# Temperature threshold for indium chloride evaporation during etching of InAs

## Problem

A model InAs film is etched in a Cl₂ plasma at a steady rate $v$. Its indium is converted to InCl₃, which has to evaporate from the surface. Find the lowest surface temperature at which evaporation keeps up with the etching, in closed form, and evaluate it for $v$ = 200 nm/min.

**Premises**

1. The surface is flat, has the uniform temperature $T$, and recedes at the speed $v$. The film holds $n$ indium atoms per volume, and each of them becomes one InCl₃ molecule of mass $m$.
2. Indium leaves the surface by thermal evaporation of single InCl₃ molecules. Sputtering, ion-assisted desorption and return of evaporated molecules are left out. The arsenic products leave as fast as they form.
3. Condensed InCl₃ on the surface behaves as a pure substance with an equilibrium vapour pressure $P(T)$. The vapour is an ideal gas, the volume per molecule in the condensed phase is neglected against that in the vapour, and the enthalpy of evaporation per molecule, $L>0$, is constant.
4. An InCl₃ molecule that strikes the condensed chloride from its vapour sticks with a constant probability $\alpha$, where $0<\alpha\le 1$. The rate at which the chloride emits molecules depends on its own temperature and not on the gas above it.

**Convention.** Evaporation *keeps up* when a chloride layer that covers the surface does not grow. Fluxes are counted in molecules per area and time, and $k$ is the Boltzmann constant.

**Data for the numerical part**

| Quantity | Value | Status |
|---|---|---|
| Etch rate $v$ | 200 nm in 60 s | given |
| Atomic mass of In | 114.82 amu | given |
| Atomic mass of Cl | 35.45 amu | given |
| Zero of the Celsius scale | 273.15 K | given |
| Indium density $n$ | 1.8 × 10²² cm⁻³ | assumed |
| Evaporation enthalpy $L$ | 1.6 eV | assumed |
| Pressure prefactor $P_0$, defined in step 2 | 10¹⁵ Pa | assumed |
| Sticking probability $\alpha$ | 0.5 | assumed |

## Solution

### Step 1. The flux that has to be removed

In a time $dt$ the surface of area $A$ recedes by $v\,dt$. The volume removed is $A v\,dt$, and it contained $nAv\,dt$ indium atoms. By premise 1 the same number of InCl₃ molecules is formed. Division by $A\,dt$ gives the required product flux

$$G = n v .$$

### Step 2. The vapour pressure

For a pure condensed phase in equilibrium with its vapour, the Clapeyron equation reads

$$\frac{dP}{dT}=\frac{L}{T\,(v_g-v_c)},$$

where $v_g$ and $v_c$ are the volumes per molecule in the vapour and in the condensed phase. Premise 3 allows $v_g-v_c$ to be replaced by $v_g=kT/P$. Hence

$$\frac{d\ln P}{dT}=\frac{L}{kT^2}.$$

Since $L$ is constant, integration from a reference temperature $T_1$ to $T$ gives

$$\ln\frac{P(T)}{P(T_1)}=-\frac{L}{k}\left(\frac1T-\frac1{T_1}\right).$$

The terms that contain $T_1$ are collected in one constant, $P_0=P(T_1)\,e^{L/(kT_1)}$, so that

$$P(T)=P_0\,e^{-L/(kT)} .$$

The constant $P_0$ has the unit of a pressure and is the prefactor of this law.

### Step 3. The largest evaporation flux

Consider first the chloride in equilibrium with its vapour of number density $N=P/(kT)$. Let $u$ be the velocity component towards the surface. Its Maxwell distribution is

$$g(u)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/(2kT)} .$$

Molecules with $u>0$ reach the surface, and those with velocity component near $u$ contribute the flux $N u\,g(u)\,du$. With $\int_0^\infty u\,e^{-mu^2/(2kT)}du=kT/m$, the total striking flux is

$$N\int_0^\infty u\,g(u)\,du
= N\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
= N\sqrt{\frac{kT}{2\pi m}}
=\frac{P}{\sqrt{2\pi m kT}} .$$

A fraction $\alpha$ of these molecules sticks. In equilibrium the amount of condensed chloride is constant, so the emitted flux equals the flux that sticks. By premise 4 the emission is the same when the vapour is absent. By premise 2 none of the emitted molecules returns. A covered surface in the plasma therefore loses the flux

$$J(T)=\frac{\alpha P_0\,e^{-L/(kT)}}{\sqrt{2\pi m kT}} .$$

### Step 4. The condition for keeping up

Let $N_s$ be the number of InCl₃ molecules per area in a layer that covers the surface. Etching supplies $G$ and evaporation removes $J$:

$$\frac{dN_s}{dt}=G-J(T).$$

The layer grows for $J<G$, stays constant for $J=G$ and shrinks for $J>G$. By the convention above, evaporation keeps up if and only if $J(T)\ge G$. The threshold is the lowest temperature that satisfies this inequality.

### Step 5. Dimensionless form

Introduce

$$x=\frac{L}{kT}>0,\qquad kT=\frac{L}{x}.$$

A high temperature corresponds to a small $x$. Substitution in $J$ gives

$$J=\frac{\alpha P_0\,e^{-x}}{\sqrt{2\pi mL/x}}
=\frac{\alpha P_0}{\sqrt{2\pi mL}}\;\sqrt{x}\,e^{-x}.$$

With the positive number

$$C=\frac{G\sqrt{2\pi mL}}{\alpha P_0}$$

the condition $J\ge G$ becomes

$$f(x)\ge C,\qquad f(x)=\sqrt{x}\,e^{-x}.$$

The number $C$ is dimensionless: $\sqrt{mL}$ has the unit of a momentum, and a momentum multiplied by a flux of molecules has the unit of a pressure.

### Step 6. Existence and choice of the root

The derivative of $f$ is

$$f'(x)=\left(\frac{1}{2x}-1\right)f(x).$$

It is positive for $x<\tfrac12$ and negative for $x>\tfrac12$. Moreover $f\to0$ both for $x\to0$ and for $x\to\infty$. The function thus rises from zero to its maximum

$$f\!\left(\tfrac12\right)=\frac{1}{\sqrt{2e}}$$

and then falls back to zero. Three cases follow.

- For $C>1/\sqrt{2e}$ the inequality has no solution, and evaporation keeps up at no temperature.
- For $C=1/\sqrt{2e}$ it holds at the single point $x=\tfrac12$.
- For $0<C<1/\sqrt{2e}$ the equation $f(x)=C$ has two roots $x_-<\tfrac12<x_+$, and the inequality holds for $x_-\le x\le x_+$.

In the third case the lowest temperature belongs to the largest admissible $x$, which is $x_+$. The threshold is therefore $T_{\rm th}=L/(kx_+)$. For every $T<T_{\rm th}$ one has $x>x_+$, hence $J<G$, and a covering chloride layer grows.

### Step 7. Solution with the Lambert function

Both sides of $\sqrt{x}\,e^{-x}=C$ are positive, so squaring neither adds nor removes roots:

$$x\,e^{-2x}=C^2 .$$

Multiplication by $-2$ puts the same quantity in front of the exponential and in its exponent:

$$(-2x)\,e^{-2x}=-2C^2 .$$

With $w=-2x$ this is $we^w=-2C^2$, the defining equation of the Lambert function. The derivative of $we^w$ is $(1+w)e^w$, so $we^w$ is monotonic on each side of $w=-1$ and has one inverse on each side. For arguments between $-1/e$ and $0$ the two real inverses are

- the principal branch $W_0$, with values $-1\le W_0<0$,
- the lower branch $W_{-1}$, with values $W_{-1}\le-1$.

The root $x_+>\tfrac12$ means $w<-1$ and belongs to the lower branch. The root $x_-<\tfrac12$ means $-1<w<0$ and equals $-\tfrac12W_0(-2C^2)$. The required root is

$$\boxed{\;\frac{L}{kT_{\rm th}}=x_+=-\frac12\,W_{-1}\!\left(-2C^2\right),\qquad C=\frac{G\sqrt{2\pi mL}}{\alpha P_0}\;}$$

or, solved for the temperature,

$$T_{\rm th}=\frac{2L}{k\,\left[-W_{-1}(-2C^2)\right]} .$$

The argument must satisfy $-2C^2\ge-1/e$. This is the condition $C\le1/\sqrt{2e}$ of step 6. At equality both branches give $w=-1$ and $x=\tfrac12$.

### Step 8. A scheme for computing the lower branch

Put $y=-W_{-1}(-2C^2)$ and take $C<1/\sqrt{2e}$, so that $y>1$. The defining equation becomes $ye^{-y}=2C^2$, and its logarithm is

$$y=B+\ln y,\qquad B=-\ln(2C^2)>1 .$$

For $y>1$ the function $y-\ln y$ increases strictly, so this equation has one root there. Iterate

$$y_0=B,\qquad y_{j+1}=B+\ln y_j .$$

The start satisfies $y_0=B<B+\ln y=y$. If $y_j<y$, then $y_{j+1}=B+\ln y_j<B+\ln y=y$. Thus all iterates lie below $y$. Also $y_1=B+\ln B>y_0$, and because the logarithm increases, $y_j>y_{j-1}$ implies $y_{j+1}>y_j$. The sequence increases and is bounded, so it converges. Its limit exceeds 1 and satisfies the equation, hence it is $y$. The threshold follows from

$$x_+=\frac y2,\qquad T_{\rm th}=\frac{2L}{ky}.$$

### Step 9. Dependence on the etch rate

Take the logarithm of $f(x_+)=C$:

$$\ln C=\tfrac12\ln x_+-x_+ .$$

Differentiation gives

$$d\ln C=\left(\tfrac12-x_+\right)d\ln x_+ .$$

At fixed $L$, $m$, $\alpha$, $P_0$ and $n$, the number $C$ is proportional to $v$, so $d\ln C=d\ln v$. Since $T_{\rm th}=L/(kx_+)$, also $d\ln T_{\rm th}=-d\ln x_+$. Therefore

$$\frac{dT_{\rm th}}{d\ln v}=\frac{T_{\rm th}}{x_+-\tfrac12}>0 .$$

A faster etch needs a hotter surface. Because $C$ depends on $v$ and $\alpha$ through $v/\alpha$, halving $\alpha$ shifts the threshold by the same amount as doubling $v$.

### Step 10. Numerical illustration

The molecular mass is that of one In and three Cl atoms, $m$ = 221.17 amu. The etch rate of 200 nm/min and the assumed indium density give the required flux

$G=nv$ = 6.00 × 10¹⁵ cm⁻² s⁻¹.

With the assumed values of $L$, $P_0$ and $\alpha$,

$C$ = 9.23 × 10⁻¹⁷, and $B=-\ln(2C^2)$ = 73.1500.

The number $C$ is smaller than $1/\sqrt{2e}$ = 0.429, so a threshold exists. The iteration of step 8 runs as follows.

| $j$ | $y_j$ |
|---|---|
| 0 | 73.1500 |
| 1 | 77.4425 |
| 2 | 77.4995 |
| 3 | 77.5002 |

The root is $y$ = 77.5002, so that $W_{-1}(-2C^2)=-y$ and

$x_+=y/2$ = 38.75.

The threshold temperature of the model film is

**$T_{\rm th}=L/(kx_+)$ = 479.2 K, or 206.0 °C.**

The plot below shows the evaporation flux $J(T)$ of a covered surface for $L$ = 1.6 eV, $P_0$ = 10¹⁵ Pa and $\alpha$ = 0.5, together with the flux $G$ required at $v$ = 200 nm/min and $n$ = 1.8 × 10²² cm⁻³. The two cross at $T_{\rm th}$: to the left $J$ lies below $G$ and a covering chloride layer grows, to the right $J$ exceeds $G$ and the layer shrinks.

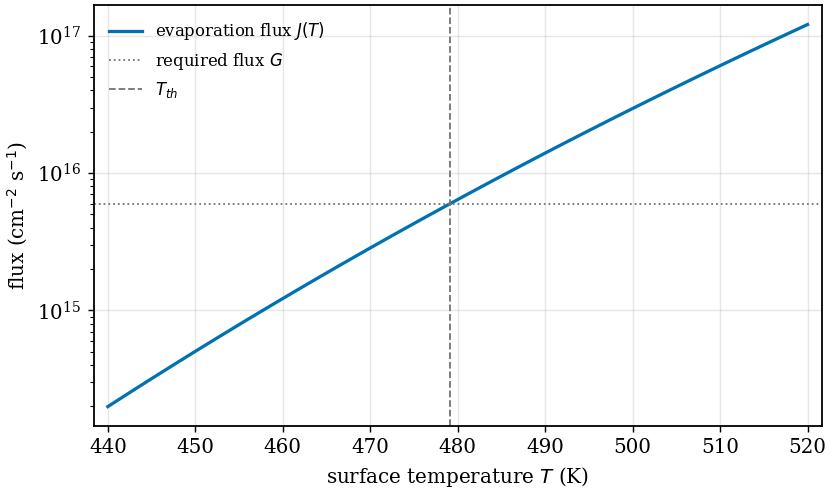

Two consequences can be read from the same formulas.

- **Colder surface.** At a temperature lower by 20 K, the ratio $J/G$ is 0.189. Evaporation from a covered surface then removes less indium chloride than etching supplies, and the layer grows.
- **Faster etching.** For twice the etch rate, the boxed formula gives a threshold higher by 8.84 K. The slope of step 9 multiplied by $\ln2$ gives 8.68 K.

These temperatures rest on the assumed values of $n$, $L$, $P_0$ and $\alpha$ and are results for the model film.